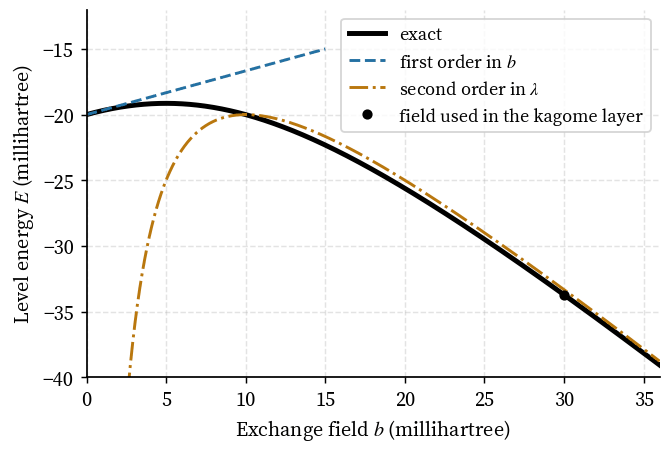

The black curve follows one energy level of an electron in the $p$ shell of an isolated model atom. Spin-orbit coupling $\lambda\,\mathbf L\cdot\mathbf S$ ties the spin to the orbital motion, while an exchange field of strength $b$ pulls the spin towards its own direction, $z$. The Hamiltonian is

$$H=\lambda\,\mathbf L\cdot\mathbf S-b\,\sigma_z ,$$

with angular momenta in units of $\hbar$. Only energies are drawn, yet the curve also tells us which way the spin points.

Suppose $b$ grows a little. The state adjusts, but the energy of an eigenstate doesn't change to first order when the state itself is slightly altered. Only the explicit $b$ in $H$ counts, so

$$\frac{dE}{db}=\left\langle\frac{\partial H}{\partial b}\right\rangle=-\langle\sigma_z\rangle .$$

This is the Hellmann–Feynman theorem. **The spin polarization is minus the slope of the level**, with $+1$ for a spin fully along the field and $-1$ for one fully against it.

Try it at the black dot. Five millihartree to its left the solid curve lies near $-29.5$, and five to its right near $-38$. Hence

$$\langle\sigma_z\rangle\approx-\frac{-38-(-29.5)}{10}=0.85 .$$

The spin is mostly, but not completely, aligned. The dot marks the field used in a model of a kagome layer, but there electrons also hop between atoms, so this estimate belongs to the isolated atom alone.

Now move to the left edge. The blue dashed line is the tangent at $b=0$, and it rises by one grid interval while $b$ advances by three. Both grids have the same spacing, so $\langle\sigma_z\rangle=-\tfrac13$: in this level, a weak field finds the spin pointing mainly *against* it. The reason lies in the make-up of the state, which mixes two components:

- orbital $m=0$ with spin up,
- orbital $m=+1$ with spin down.

At zero field, spin-orbit coupling gives the second component twice the weight of the first. A growing field shifts weight to the first.

Somewhere the two weights must be equal, and there $\langle\sigma_z\rangle=0$. Find that field on the black curve: it is where the tangent is horizontal. Without the mixing between them, the two components would have energies $-b$ and $b-\lambda/2$. Equal weights require these to coincide, which happens at $b=\lambda/4$. Four times the field you have just read is therefore the spin-orbit constant $\lambda$. You can check it at the left edge, where the level starts at $E=-\lambda$.